\section*{Square-root law of the graded carry-select adder}

\textbf{Statement.} Let an $n$-bit carry-select adder have ripple delay $t_r$ per bit and multiplexer delay $t_m$, and put $g=t_m/t_r$. If the first two blocks are equally long and each later block is $g$ bits longer than the one before it, the local ripple results and the incoming select signal of every block arrive together. With the first block length held fixed, the delay $D$ then obeys
\begin{equation}
\lim_{n\to\infty}\frac{D}{\sqrt{2\,n\,t_r\,t_m}}=1 .
\label{law}
\end{equation}
No other division into blocks has a smaller leading term.

\textbf{Conventions.} The bits are divided into $k$ blocks of lengths $b_1,\dots,b_k$, counted from the least significant end, with $b_1+\dots+b_k=n$. All operand bits and the carry into the adder are valid at time zero. The sum and the carry-out of a bit are valid $t_r$ after the later of its operands and its carry-in. Block 1 is a single ripple chain. Every later block holds two ripple chains, one with carry-in 0 and one with carry-in 1, and multiplexers that pass the sums and the carry-out of one chain. A multiplexer output is valid $t_m$ after the latest of its data and select inputs. Both $t_r$ and $t_m$ are positive constants, independent of block length and load. The delay $D$ is the time at which the last output is valid under these rules, that is, the longest path. Lengths are real numbers in Problems 2 to 4 and in Problem 6; Problem 5 restores whole numbers.

\subsection*{Problem 1. Arrival times}

Show that the adder selects the correct result, and that the carry out of block $j$ is valid at the time $A_j$ given by
\begin{equation}
A_1=b_1t_r,\qquad A_j=\max(A_{j-1},\,b_jt_r)+t_m\quad(j\ge 2).
\label{rec}
\end{equation}
Show further that $D=A_k$ is the largest of the $k$ numbers
\begin{equation}
b_1t_r+(k-1)t_m,\qquad b_jt_r+(k-j+1)t_m\quad(2\le j\le k).
\label{paths}
\end{equation}

\textbf{Solution.} The true carry into a block is either 0 or 1. The chain that was given this same value has the same operands and the same carry-in as a plain ripple adder at that position, so its sums and its carry-out are the correct ones. The select signal, which is the true carry, picks that chain.

In a chain whose carry-in is valid at time zero, bit $i$ is ready at $i\,t_r$: this holds for $i=1$, and each further bit waits $t_r$ for its predecessor. The whole chain of block $j$ is therefore ready at $b_jt_r$. Block 1 has no multiplexer, which gives $A_1$. In a later block the data of the carry multiplexer arrive at $b_jt_r$ and its select signal at $A_{j-1}$, which gives the recursion.

The sum multiplexers of block $j$ receive their data no later than $b_jt_r$ and share the select signal, so the sums are valid by $A_j$. Since $A_j\ge A_{j-1}+t_m$, the last block finishes last and $D=A_k$.

To unroll the recursion, note that a ripple time which enters at block $j\ge2$ passes the multiplexers of blocks $j,\dots,k$, which are $k-j+1$ in number. The ripple time of block 1 passes those of blocks $2,\dots,k$, which are $k-1$. Adding a constant commutes with taking a maximum, so $A_k$ is the maximum of the list (\ref{paths}).

\subsection*{Problem 2. Block lengths that match the arrivals}

Show that local results and select signal coincide in every block from the second on exactly when
\begin{equation}
b_2=b_1,\qquad b_{j+1}=b_j+g\quad(2\le j\le k-1),
\label{match}
\end{equation}
and that the adder then has
\begin{equation}
n=k\,b_1+\frac{g}{2}(k-1)(k-2),\qquad D=b_1t_r+(k-1)t_m
\label{nD}
\end{equation}
for $k\ge2$.

\textbf{Solution.} Coincidence in block $j$ means $b_jt_r=A_{j-1}$. For $j=2$ this reads $b_2t_r=b_1t_r$, hence $b_2=b_1$. The two lengths are equal because the carry of block 1 has passed no multiplexer. If the arrivals coincide in block $j\ge2$, the recursion (\ref{rec}) gives $A_j=b_jt_r+t_m$. Coincidence in block $j+1$ then requires $b_{j+1}t_r=b_jt_r+t_m$, which is a growth by $g$ bits. Each step can be read backwards, so the condition is also sufficient.

The lengths are thus $b_j=b_1+(j-2)g$ for $j\ge2$. Their sum, together with the first block, is
\begin{equation}
n=b_1+\sum_{j=2}^{k}\left[b_1+(j-2)g\right]
=k\,b_1+g\,\frac{(k-2)(k-1)}{2}.
\end{equation}
The select signal starts at $A_1=b_1t_r$ and gains $t_m$ in each of the $k-1$ later blocks, which gives $D$.

\subsection*{Problem 3. The square-root law}

Show that a matched adder with $k\ge2$ blocks has the delay
\begin{equation}
D=\frac{t_m}{2}+\sqrt{\left(b_1t_r-\frac{3t_m}{2}\right)^2+2t_m\,(n\,t_r-t_m)} .
\label{closed}
\end{equation}
Deduce the law (\ref{law}) for fixed $b_1$ and $k\to\infty$, and find the limit of $D-\sqrt{2nt_rt_m}$.

\textbf{Solution.} Put $u=b_1t_r-3t_m/2$. The delay in (\ref{nD}) becomes
\begin{equation}
D-\frac{t_m}{2}=u+k\,t_m .
\end{equation}
The bit count in (\ref{nD}), multiplied by $t_r$ and with $g\,t_r=t_m$, gives
\begin{equation}
2t_m(n\,t_r-t_m)=2k\,t_m b_1t_r+t_m^2(k^2-3k)=2k\,t_m u+k^2t_m^2 .
\end{equation}
Adding $u^2$ completes the square:
\begin{equation}
u^2+2t_m(n\,t_r-t_m)=(u+k\,t_m)^2=\left(D-\frac{t_m}{2}\right)^2 .
\end{equation}
For $k\ge2$ the quantity $u+kt_m$ is at least $b_1t_r+t_m/2$ and so positive. The positive root is the right one, and (\ref{closed}) follows.

Now let $k\to\infty$ at fixed $b_1$, so that $n\to\infty$ through the values (\ref{nD}). Write the radicand as $X+c$, where $X=2nt_rt_m$ and $c=u^2-2t_m^2$ does not depend on $n$. Then $\sqrt{X+c}/\sqrt{X}\to1$, which proves (\ref{law}). Moreover
\begin{equation}
\sqrt{X+c}-\sqrt{X}=\frac{c}{\sqrt{X+c}+\sqrt{X}}\to0 ,
\end{equation}
so that
\begin{equation}
D-\sqrt{2\,n\,t_r\,t_m}\;\to\;\frac{t_m}{2}.
\end{equation}
The first block length affects neither the leading term nor this constant.

\subsection*{Problem 4. No division into blocks does better}

Show that every division of $n$ bits into $k\ge1$ blocks, matched or not, satisfies
\begin{equation}
D\ \ge\ L_k(n)=\frac{n\,t_r-t_m}{k}+\frac{(k+1)\,t_m}{2},
\label{Lk}
\end{equation}
with equality for matched lengths. Show that for $n\,t_r>t_m$ this implies, for every $k$,
\begin{equation}
D\ \ge\ D_*=\frac{t_m}{2}+\sqrt{2t_m\,(n\,t_r-t_m)} .
\label{Dstar}
\end{equation}

\textbf{Solution.} None of the numbers (\ref{paths}) exceeds $D$. Hence $b_1t_r\le D-(k-1)t_m$, and $b_jt_r\le D-(k-j+1)t_m$ for $j\ge2$. Summing over all blocks gives
\begin{equation}
n\,t_r\le kD-t_m\left[(k-1)+\frac{k(k-1)}{2}\right]
=kD-\frac{(k-1)(k+2)}{2}\,t_m .
\end{equation}
Division by $k$ and $(k-1)(k+2)=k(k+1)-2$ yield (\ref{Lk}). For matched lengths all the numbers (\ref{paths}) are equal to $D$, so every inequality in the sum is an equality.

The inequality between arithmetic and geometric means, applied to $(nt_r-t_m)/k$ and $kt_m/2$, bounds their sum from below by $\sqrt{2t_m(nt_r-t_m)}$. The remaining $t_m/2$ completes (\ref{Dstar}). Since $D_*/\sqrt{2nt_rt_m}\to1$, no sequence of designs has a smaller leading term than the matched one.

The number of blocks that minimises $L_k$ follows from the difference
\begin{equation}
L_{k+1}(n)-L_k(n)=\frac{t_m}{2}-\frac{n\,t_r-t_m}{k(k+1)} .
\label{diff}
\end{equation}
A further block lowers $L_k$ as long as $k(k+1)<2(n/g-1)$.

\subsection*{Problem 5. Whole-number lengths}

Let $n\ge k\ge1$ and $n\ge g(k-1)(k-2)/2$. Show that there are whole-number lengths, each at least 1, with
\begin{equation}
D\le L_k(n)+t_r ,
\label{int}
\end{equation}
and that the smallest delay attainable with whole-number lengths also obeys the square-root law.

\textbf{Solution.} By (\ref{nD}) the matched lengths for $n$ bits start from $b_1=[n-g(k-1)(k-2)/2]/k\ge0$. Lengthen every block by one bit. The lengths remain matched, they now cover $n+k$ bits, and each is at least 1. Their delay is $L_k(n+k)=L_k(n)+t_r$.

Round each length down to a whole number. Each stays at least 1 and loses less than one bit, so the total stays above $n$. Remove surplus bits until $n$ remain, leaving at least one bit in each block; this is possible because $n\ge k$. Shortening a block raises none of the numbers (\ref{paths}), so (\ref{int}) holds.

For the law, take $k$ as the whole part of $\sqrt{2n/g}$. Then $gk^2/2\le n$, and since $(k-1)(k-2)<k^2$ for $k\ge1$, the second condition holds; the first holds for large $n$ because $k$ grows as $\sqrt n$. With $k/\sqrt{2n/g}\to1$, the terms $nt_r/k$ and $kt_m/2$, each divided by $\sqrt{2nt_rt_m}$, both tend to $1/2$. The other terms of $L_k(n)+t_r$ stay bounded. The smallest whole-number delay lies between $D_*$ and this upper bound. Both have ratio 1 to $\sqrt{2nt_rt_m}$ in the limit, and so has the delay between them.

\subsection*{Problem 6. Wrong growth and equal blocks}

(a) Let the blocks grow by $s>0$ bits instead of $g$, so that $b_2=b_1$ and $b_{j+1}=b_j+s$ for $j\ge2$. Show that for fixed $b_1$ and $k\to\infty$
\begin{equation}
\frac{D}{\sqrt{2\,n\,t_r\,t_m}}\to\max\left(\sqrt{\frac{s}{g}},\ \sqrt{\frac{g}{s}}\right).
\label{mis}
\end{equation}
(b) Show that equal blocks of length $b$ obey
\begin{equation}
D=b\,t_r+\left(\frac{n}{b}-1\right)t_m\ \ge\ 2\sqrt{n\,t_r\,t_m}-t_m .
\label{equal}
\end{equation}

\textbf{Solution.} (a) With $b_j=b_1+(j-2)s$, the numbers (\ref{paths}) for $j\ge2$ are linear in $j$, so their maximum lies at $j=2$ or $j=k$. The entry of block 1 equals that of block 2. Hence
\begin{equation}
D=b_1t_r+t_m+(k-2)\max(t_m,\,s\,t_r),\qquad n=k\,b_1+\frac{s}{2}(k-1)(k-2).
\end{equation}
For large $k$ the ratio $D/k$ tends to $\max(t_m,st_r)$ and $n/k^2$ to $s/2$. The left side of (\ref{mis}) therefore tends to $\max(t_m,st_r)/\sqrt{s\,t_rt_m}$, whose two cases are $\sqrt{g/s}$ and $\sqrt{s/g}$. A growth step wrong by a factor of 4, in either direction, doubles the leading delay.

(b) For equal lengths the largest of the numbers (\ref{paths}) is $b\,t_r+(k-1)t_m$ with $k=n/b$. The arithmetic-geometric inequality for $b\,t_r$ and $n\,t_m/b$ gives the bound. Its leading term is $\sqrt2$ times that of the graded adder.

\subsection*{Problem 7. A 24-bit adder in thin-film transistor logic}

A model adder of 24 bits in thin-film transistor logic has the assumed delays $t_r=$ 200 ns per ripple bit and $t_m=$ 400 ns per multiplexer. Show that its smallest possible delay with whole-number blocks is 2200 ns, that the lengths 5, 5, 6, 8 reach it, and that fewer than four blocks cannot. Compare it with the square-root law, with equal blocks and with a plain ripple adder.

\textbf{Solution.} Here $g=2$. The law gives
\begin{equation}
\sqrt{2\,n\,t_r\,t_m}= 1960\ \mathrm{ns},
\end{equation}
and the bound (\ref{Dstar}) gives $D_*=$ 2076 ns. Because $t_m=2t_r$ and the lengths are whole numbers, all the numbers (\ref{paths}) are whole multiples of $t_r$, and so is $D$. The bound lies above 10 $t_r$, so $D$ is at least 11 $t_r$, which is 2200 ns.

To reach this value with four blocks, the numbers (\ref{paths}) allow at most 5, 5, 7 and 9 bits. These are matched lengths, and they hold two bits more than needed. Taking one bit from each of the last two blocks leaves the proposed lengths. The recursion (\ref{rec}) gives, in ns:

\begin{center}
\begin{tabular}{ccccc}
block & bits & local results & select signal & carry out\\ \hline
1 & 5 & 1000 & none & 1000\\
2 & 5 & 1000 & 1000 & 1400\\
3 & 6 & 1200 & 1400 & 1800\\
4 & 8 & 1600 & 1800 & 2200
\end{tabular}
\end{center}

In blocks 3 and 4 the local results are ready one ripple delay before the select signal, which is the slack left by the removed bits. The last carry appears at the smallest possible delay.

For the number of blocks, (\ref{Lk}) gives $L_3=$ 2267 ns, $L_4=$ 2100 ns and $L_5=$ 2080 ns. By (\ref{diff}), $L_k$ falls from $k=1$ to $k=5$, so one, two or three blocks need at least $L_3$, which exceeds the delay reached. A fifth block lowers the real-number bound, but it cannot lower the whole-number delay, which already has its smallest value.

Equal blocks of 6 bits take 2400 ns by (\ref{equal}). The bound there is 2371 ns, and the delay is again a whole multiple of $t_r$, so no other equal division is faster. A plain ripple adder takes $n\,t_r=$ 4800 ns.

The leading-order law falls short of the delay of the graded design by 10.9 percent of that delay. Adding the constant $t_m/2$ from Problem 3 gives 2160 ns. All these times belong to the model with the assumed $t_r$ and $t_m$.

The number of bits $n$ is varied in the figure, with $t_r=$ 200 ns and $t_m=$ 400 ns held fixed, to compare the square-root law with the bound (\ref{Dstar}) for any division and the bound (\ref{equal}) for equal blocks. The law stays close below $D_*$, while the bound for equal blocks pulls away from both as the adder gets longer.

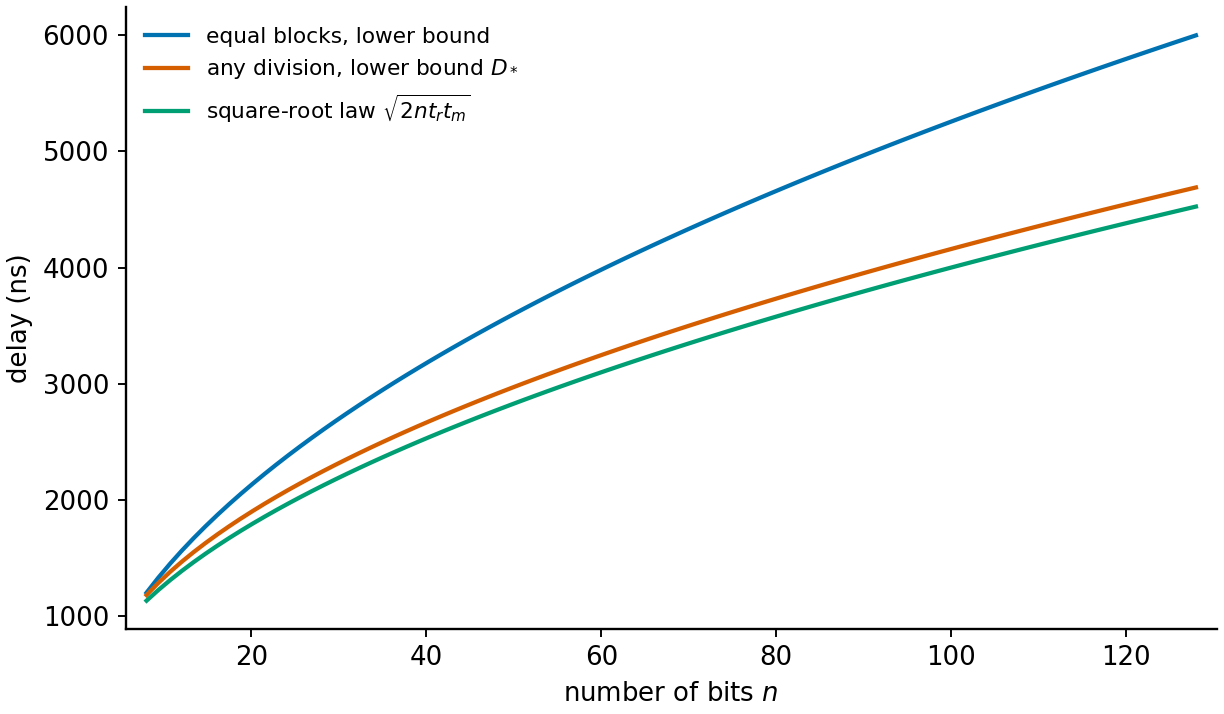

